\section{Self-energy and cumulant periodisation of the $2\times2$ plaquette}

A $2\times2$ plaquette supplies a self-energy at four momenta, whereas a lattice Green function requires one throughout the Brillouin zone. Periodisation is the interpolation between these momenta. We apply it to the self-energy and to the cumulant, show that both choices are causal, and derive where each places the zeros and poles of the Green function.

\subsection{Premises}

Take a square lattice with unit lattice constant, $\hbar=1$, and the dispersion $\epsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y)$, $t>0$, whose values fill $[-W,W]$ with $W=4t$. Frequencies are measured from the chemical potential $\mu$; $z$ is complex and $\omega$ is real. The state is normal and paramagnetic, so we drop the spin index. The Green function and the spectral function are
\begin{equation}
G(\mathbf k,z)=\frac{1}{z+\mu-\epsilon_{\mathbf k}-\Sigma(\mathbf k,z)},\qquad
A(\mathbf k,\omega)=-\frac1\pi\,\mathrm{Im}\,G(\mathbf k,\omega+i0).
\end{equation}

The plaquette has the sites $\mathbf r_i=(0,0),(1,0),(1,1),(0,1)$. Our first premise is that its self-energy matrix has the full symmetry of the square. Any matrix $X_{ij}$ with this symmetry has three independent elements: $X_0$ on a site, $X_1$ along an edge and $X_2$ across a diagonal. Define unit vectors $u_{\mathbf k}$ with components $\tfrac12e^{i\mathbf k\cdot\mathbf r_i}$. At the cluster momenta $\mathbf K=(0,0)$, $(\pi,0)$, $(0,\pi)$ and $\mathbf Q\equiv(\pi,\pi)$ they form an orthonormal basis. Moving along an edge multiplies a component of $u_{\mathbf K}$ by $\cos K_x$ or $\cos K_y$, and moving across a diagonal multiplies it by their product. Hence $u_{\mathbf K}$ is an eigenvector of $X$ with eigenvalue
\begin{equation}
X_{\mathbf K}=X_0+X_1(\cos K_x+\cos K_y)+X_2\cos K_x\cos K_y .
\label{eq:eigen}
\end{equation}

Our second premise is that each eigenvalue of the self-energy is causal and has finitely many poles,
\begin{equation}
\Sigma_{\mathbf K}(z)=\Sigma_{\mathbf K}^{\infty}+\sum_l\frac{R_{\mathbf Kl}}{z-\omega_{\mathbf Kl}},\qquad R_{\mathbf Kl}>0,
\label{eq:poles}
\end{equation}
with real $\Sigma_{\mathbf K}^\infty$ and $\omega_{\mathbf Kl}$. Thus $\mathrm{Im}\,\Sigma_{\mathbf K}\le0$ for $\mathrm{Im}\,z>0$. The cumulant is the matrix $M=(z+\mu-\Sigma)^{-1}$. It has the same symmetry and eigenvectors as $\Sigma$, and its eigenvalues are
\begin{equation}
M_{\mathbf K}(z)=\frac{1}{z+\mu-\Sigma_{\mathbf K}(z)} .
\label{eq:cumulant}
\end{equation}

\subsection{Periodisation as a weighted average}

The periodised quantity is defined by
\begin{equation}
X(\mathbf k)=u_{\mathbf k}^\dagger Xu_{\mathbf k}
=\frac14\sum_{ij}X_{ij}\,e^{-i\mathbf k\cdot(\mathbf r_i-\mathbf r_j)} .
\end{equation}
The four terms with $i=j$ contribute $4X_0$ to the sum. The eight ordered pairs on edges contribute $4X_1(\cos k_x+\cos k_y)$, and the four on diagonals contribute $2X_2[\cos(k_x+k_y)+\cos(k_x-k_y)]$. Therefore
\begin{equation}
X(\mathbf k)=X_0+X_1(\cos k_x+\cos k_y)+X_2\cos k_x\cos k_y .
\end{equation}
Inserting instead $X=\sum_{\mathbf K}X_{\mathbf K}u_{\mathbf K}u_{\mathbf K}^\dagger$ gives
\begin{equation}
X(\mathbf k)=\sum_{\mathbf K}w_{\mathbf K}(\mathbf k)X_{\mathbf K},\qquad
w_{\mathbf K}(\mathbf k)=|u_{\mathbf K}^\dagger u_{\mathbf k}|^2 .
\label{eq:average}
\end{equation}
The overlap factorises as $\tfrac14(1+e^{i(k_x-K_x)})(1+e^{i(k_y-K_y)})$, so that
\begin{equation}
w_{\mathbf K}(\mathbf k)=\cos^2\frac{k_x-K_x}{2}\,\cos^2\frac{k_y-K_y}{2}.
\end{equation}
These weights are non-negative and independent of frequency. They sum to one because the basis is complete, and $w_{\mathbf K}(\mathbf K')=\delta_{\mathbf{KK}'}$ because it is orthonormal.

Choosing $X=\Sigma$ or $X=M$ gives two lattice Green functions:
\begin{equation}
\frac{1}{G^\Sigma(\mathbf k,z)}=z+\mu-\epsilon_{\mathbf k}-\sum_{\mathbf K}w_{\mathbf K}\Sigma_{\mathbf K}
=\sum_{\mathbf K}\frac{w_{\mathbf K}}{M_{\mathbf K}}-\epsilon_{\mathbf k},
\label{eq:GS}
\end{equation}
\begin{equation}
G^M(\mathbf k,z)=\frac{1}{M(\mathbf k,z)^{-1}-\epsilon_{\mathbf k}}
=\frac{M(\mathbf k,z)}{1-\epsilon_{\mathbf k}M(\mathbf k,z)},\qquad
M(\mathbf k,z)=\sum_{\mathbf K}w_{\mathbf K}M_{\mathbf K}.
\label{eq:GM}
\end{equation}
The second form of Eq.~\eqref{eq:GS} uses $\sum_{\mathbf K}w_{\mathbf K}=1$. The first scheme thus takes the harmonic mean of the cumulants and the second their arithmetic mean. They coincide at the four cluster momenta.

\subsection{Causality}

Let $y=\mathrm{Im}\,z>0$. By Eq.~\eqref{eq:average}, the periodised self-energy is an average of numbers with non-positive imaginary part, so $\mathrm{Im}(1/G^\Sigma)\ge y$.

For the cumulant, Eq.~\eqref{eq:cumulant} gives $\mathrm{Im}(1/M_{\mathbf K})\ge y$, which is the same as $-\mathrm{Im}\,M_{\mathbf K}\ge y|M_{\mathbf K}|^2>0$. Averaging yields
\begin{equation}
-\mathrm{Im}\,M(\mathbf k,z)\ge y\sum_{\mathbf K}w_{\mathbf K}|M_{\mathbf K}|^2\ge y\,|M(\mathbf k,z)|^2 .
\end{equation}
The last step holds because the two sides differ by $y\sum_{\mathbf K}w_{\mathbf K}|M_{\mathbf K}-M(\mathbf k,z)|^2$. The middle expression is positive, so $M(\mathbf k,z)\ne0$, and division by $|M(\mathbf k,z)|^2$ gives $\mathrm{Im}[1/M(\mathbf k,z)]\ge y$. The implied lattice self-energy $z+\mu-1/M(\mathbf k,z)$ is therefore analytic in the upper half-plane with non-positive imaginary part, and $\mathrm{Im}(1/G^M)\ge y$.

Both Green functions are consequently analytic for $y>0$ and have negative imaginary part there. Both behave as $1/z$ at large $z$, since every $M_{\mathbf K}$ does. Their spectral functions are thus non-negative and integrate to one.

\subsection{Flat zeros from the self-energy}

A zero of $G^\Sigma$ is a pole of $\sum_{\mathbf K}w_{\mathbf K}\Sigma_{\mathbf K}$. Such a pole must lie at one of the frequencies $\omega_{\mathbf Kl}$: momentum enters its residue but not its position. Coinciding poles cannot cancel, because no residue is negative. If $\Sigma_{\mathbf Q}$ alone has a pole at $\omega_p$, with residue $R$, then
\begin{equation}
G^\Sigma(\mathbf k,z)=-\frac{z-\omega_p}{w_{\mathbf Q}(\mathbf k)R}+O\big((z-\omega_p)^2\big),\qquad
w_{\mathbf Q}=\sin^2\frac{k_x}{2}\sin^2\frac{k_y}{2},
\end{equation}
wherever $w_{\mathbf Q}\neq0$. The zero sits at $\omega_p$ for all $\mathbf k$ off the lines $k_x=0$ and $k_y=0$. At a frequency that is not a cluster pole, $G^\Sigma$ has no zero anywhere in the zone.

\subsection{Dispersing zeros and the gap from the cumulant}

A pole of $\Sigma_{\mathbf K}$ is a zero of $M_{\mathbf K}$. On the real axis Eqs.~\eqref{eq:poles} and \eqref{eq:cumulant} give
\begin{equation}
\partial_\omega M_{\mathbf K}=-M_{\mathbf K}^2\Big[1+\sum_l\frac{R_{\mathbf Kl}}{(\omega-\omega_{\mathbf Kl})^2}\Big]<0,
\label{eq:slope}
\end{equation}
with the limit $-1/R_{\mathbf Kl}$ at $\omega_{\mathbf Kl}$. Each $M_{\mathbf K}$ therefore decreases strictly on any interval where it is finite.

We now add a third premise, which defines what we mean by a Mott gap of the plaquette. There is an open frequency interval $I$ in which every $\Sigma_{\mathbf K}$ has a pole $\omega_{\mathbf K}$ and on which
\begin{equation}
|M_{\mathbf K}(\omega)|<\frac1W\qquad\text{for all four }\mathbf K .
\label{eq:gap}
\end{equation}
This inequality says that $1/M_{\mathbf K}$ avoids the band $[-W,W]$. Each $\Sigma_{\mathbf K}$, used by itself as a momentum-independent self-energy, would then leave $I$ free of spectral weight. By Eq.~\eqref{eq:slope}, $\omega_{\mathbf K}$ is the single zero of $M_{\mathbf K}$ in $I$.

The bound survives averaging:
\begin{equation}
|\epsilon_{\mathbf k}M(\mathbf k,\omega)|\le W\sum_{\mathbf K}w_{\mathbf K}|M_{\mathbf K}(\omega)|<1 .
\end{equation}
The denominator $1-\epsilon_{\mathbf k}M$ in Eq.~\eqref{eq:GM} cannot vanish, so $G^M$ is real and finite on $I$ for every $\mathbf k$. \emph{Cumulant periodisation keeps the gap $I$.}

The zeros of $G^M$ are the solutions of
\begin{equation}
\sum_{\mathbf K}w_{\mathbf K}(\mathbf k)\,M_{\mathbf K}(\omega)=0 .
\label{eq:zero}
\end{equation}
The left side decreases strictly on $I$. It is non-negative at the smallest $\omega_{\mathbf K}$ and non-positive at the largest, so it has a single zero $\omega_z(\mathbf k)$ between them. By the implicit function theorem this zero is smooth in $\mathbf k$, with
\begin{equation}
\nabla_{\mathbf k}\omega_z=-\left.\frac{\sum_{\mathbf K}M_{\mathbf K}\nabla_{\mathbf k}w_{\mathbf K}}{\sum_{\mathbf K}w_{\mathbf K}\,\partial_\omega M_{\mathbf K}}\right|_{\omega=\omega_z}.
\end{equation}
Since $\omega_z(\mathbf K)=\omega_{\mathbf K}$, the zero disperses over the whole range spanned by the four cluster poles.

\subsection{States in the gap from the self-energy}

Suppose that two of these poles differ, $\omega_{\mathbf K}<\omega_{\mathbf K'}$, and fix a frequency between them that is not a pole of any cluster self-energy. Then $M_{\mathbf K}<0<M_{\mathbf K'}$, and Eq.~\eqref{eq:gap} gives $1/M_{\mathbf K}<-W$ and $1/M_{\mathbf K'}>W$. In both schemes, therefore,
\begin{equation}
G(\mathbf K,\omega)<0<G(\mathbf K',\omega),
\end{equation}
and the Green function changes sign along every path from $\mathbf K$ to $\mathbf K'$.

In the cumulant scheme $G^M$ is continuous along the path, so it passes through zero. In the self-energy scheme it is $1/G^\Sigma$ that is continuous, by Eq.~\eqref{eq:GS}. It too passes through zero, and there $G^\Sigma$ has a pole with residue
\begin{equation}
Z=\Big[1+\sum_{\mathbf K,l}\frac{w_{\mathbf K}R_{\mathbf Kl}}{(\omega-\omega_{\mathbf Kl})^2}\Big]^{-1}>0 .
\label{eq:Z}
\end{equation}
\emph{Self-energy periodisation thus places states at every frequency between $\omega_{\mathbf K}$ and $\omega_{\mathbf K'}$}, apart from the cluster poles themselves. The same sign change produces a line of zeros in one scheme and a line of poles in the other.

\subsection{Illustration: a hole-doped plaquette}

Consider a plaquette with hole doping $\delta=0.05$, that is, $n=1-\delta$ electrons per site. We assume the model self-energy
\begin{equation}
\Sigma_{\mathbf K}(z)=h+\frac{\Delta^2}{z+\mu-p_{\mathbf K}},\qquad
h=\frac{Un}{2},\qquad \Delta^2=U^2\,\frac n2\Big(1-\frac n2\Big).
\end{equation}
The three momenta other than $\mathbf Q$, labelled $a$, share the value $p_a=U(1-n/2)$. This gives them the cumulant of a Hubbard atom with repulsion $U$,
\begin{equation}
M_a=\frac{1-n/2}{z+\mu}+\frac{n/2}{z+\mu-U}.
\end{equation}
The pole of $\Sigma_{\mathbf Q}$ is displaced downward, $p_{\mathbf Q}=p_a-\xi$. The assumed parameters are $U=8\,t$, $\xi=2\,t$ and the temperature $k_BT=0.1\,t$; all numbers below belong to this model.

For a real constant $e$, the poles of $1/(M_{\mathbf K}^{-1}-e)$ obey $(\omega+\mu-h-e)(\omega+\mu-p_{\mathbf K})=\Delta^2$. They lie at $\omega+\mu=E_\pm$ and have residues $Z_\pm$, where
\begin{equation}
E_\pm(e,p_{\mathbf K})=\frac{e+h+p_{\mathbf K}}{2}\pm\sqrt{\frac{(e+h-p_{\mathbf K})^2}{4}+\Delta^2},\qquad
Z_\pm=\pm\frac{E_\pm-p_{\mathbf K}}{E_+-E_-}.
\end{equation}
We fix $\mu$ by the filling of the isolated plaquette and use it in both lattice functions. By Eq.~\eqref{eq:eigen} the hopping matrix of the plaquette has eigenvalues $e_{\mathbf K}=-t(\cos K_x+\cos K_y)$. With two spin directions and four sites,
\begin{equation}
n=\frac12\sum_{\mathbf K}\sum_{s=\pm}\frac{Z_s(e_{\mathbf K},p_{\mathbf K})}{e^{[E_s(e_{\mathbf K},p_{\mathbf K})-\mu]/k_BT}+1},
\end{equation}
which gives $\mu=0.24\,t$. The self-energy poles $\omega_{\mathbf K}=p_{\mathbf K}-\mu$ are then at $\omega_{\mathbf Q}=1.96\,t$ and $\omega_a=3.96\,t$.

As $\omega+\mu$ increases from $E_-(W,p_{\mathbf K})$ to $E_+(-W,p_{\mathbf K})$, the function $1/M_{\mathbf K}$ rises from $W$ to $+\infty$ and then from $-\infty$ to $-W$. Both end points increase with $p_{\mathbf K}$, so Eq.~\eqref{eq:gap} holds for $E_-(W,p_a)<\omega+\mu<E_+(-W,p_{\mathbf Q})$, or
\begin{equation}
I:\qquad 1.38\,t<\omega<4.93\,t .
\end{equation}
This interval lies above the Fermi level and contains both poles, so all three premises are met.

Write $w=w_{\mathbf Q}(\mathbf k)$. Equation~\eqref{eq:zero} places the zeros of $G^M$ on the contours
\begin{equation}
\sin^2\frac{k_x}{2}\sin^2\frac{k_y}{2}=\frac{M_a(\omega)}{M_a(\omega)-M_{\mathbf Q}(\omega)},
\end{equation}
while Eq.~\eqref{eq:GS} places the poles of $G^\Sigma$ at
\begin{equation}
\omega+\mu-h-\epsilon_{\mathbf k}-\frac{(1-w)\Delta^2}{\omega-\omega_a}-\frac{w\Delta^2}{\omega-\omega_{\mathbf Q}}=0 .
\end{equation}
For $0<w<1$ the left side rises from $-\infty$ to $+\infty$ between $\omega_{\mathbf Q}$ and $\omega_a$, so there is one root $\omega_*$ in this range. Its residue follows from Eq.~\eqref{eq:Z}. On the zone diagonal $\mathbf k=(\kappa,\kappa)$ the results are:
\begin{center}
\begin{tabular}{ccccc}
\hline
$\kappa$ & $w$ & zero of $G^M$, $\omega_z/t$ & pole of $G^\Sigma$, $\omega_*/t$ & residue $Z$\\
\hline
$\pi/4$ & 0.0214 & 3.92 & 2.00 & 0.0039\\
$\pi/2$ & 0.250 & 3.47 & 2.51 & 0.051\\
$3\pi/4$ & 0.729 & 2.56 & 3.54 & 0.034\\
\hline
\end{tabular}
\end{center}
The cumulant scheme has a single zero in $I$, which descends from $\omega_a$ at the zone centre to $\omega_{\mathbf Q}$ at the zone corner, and it has no spectral weight in $I$. The self-energy scheme has two flat zeros, at $\omega_{\mathbf Q}$ and $\omega_a$, and between them a band of poles that covers 56 percent of the width of $I$.

The frequencies of the zeros and poles inside $I$ are plotted along the zone diagonal for $U=8\,t$, $\xi=2\,t$ and $\delta=0.05$. The zero $\omega_z$ of $G^M$ falls from $\omega_a=3.96\,t$ to $\omega_{\mathbf Q}=1.96\,t$, while the pole $\omega_*$ of $G^\Sigma$ rises through the same range. At the zone centre and the zone corner this pole merges with one of the two flat zeros and cancels it, leaving the single zero on which both schemes agree.

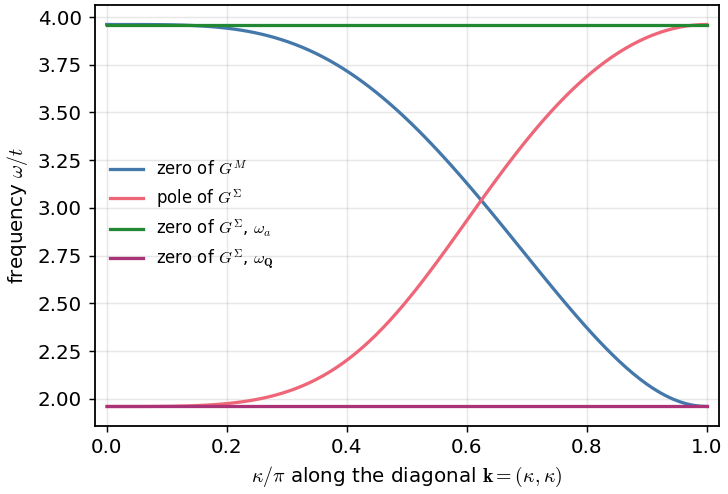

